**Mireya:** The grey dashed line comes from a small-$q$ expansion, so I'd trust it only near the top of the map. Further down, the horizontal gap to the black line widens.

**Tadesse:** I think it works for every sphere radius drawn. We're asking where a smoothed hydrogen 1s density, with its missing charge restored by a smooth compensation charge, gives a form factor 1 % off the exact one. The estimate is

$$|\delta|\approx\frac{q^2}{6}\,\Delta M\left(1+\frac{q^2}{4}\right)^2,$$

where $\Delta M$ is the second moment of the compensation charge minus that of the density it replaces.

**Mireya:** But $q$ isn't small down there.

**Tadesse:** Look at where the two lines leave the bottom edge. How far apart are they, as a fraction of $q$?

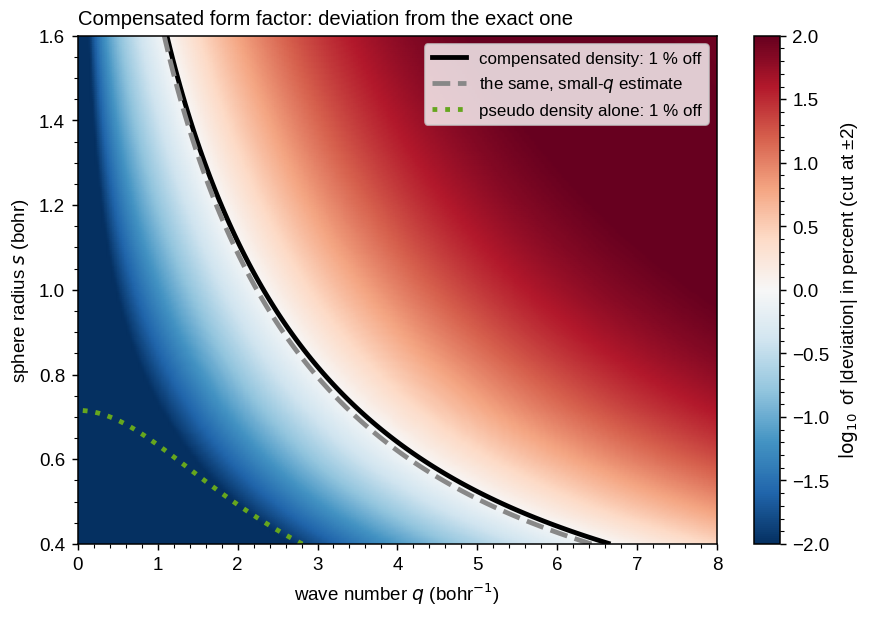

**Mireya:** Roughly a quarter of a unit, divided by the black line's $q$... about 4 %. And near $s=1$ it's much the same. The gap grows, but so does $q$.

**Tadesse:** The expansion is in $qr$, and $r$ stops at the sphere radius $s$. Shrinking the sphere makes room for a larger $q$.

**Mireya:** Still, $qs$ is above 2 at that edge. Why isn't the error worse?

**Tadesse:** Because the deviation climbs steeply. Near the bottom edge the formula grows almost as $q^6$, so a relative error in $|\delta|$ moves the crossing by only about a sixth as much.

**Mireya:** Then it may find the 1 % line well and still give poor deviations beyond it. Let me test $s=1$, $q=5$. With $\Delta M=0.00235$ bohr², the formula gives 51 %.

**Tadesse:** Now read the colour there and undo the logarithm.

**Mireya:** Only about half that. So I'd use the formula to place the 1 % limit, for $s$ from 0.4 to 1.6 bohr, and expect a $q$ about 4 % too low or slightly better. For the size of the error deep in the red, I'd do the full transform.

**Tadesse:** And too low is the safe side: stop at the dashed line and you're still within 1 %.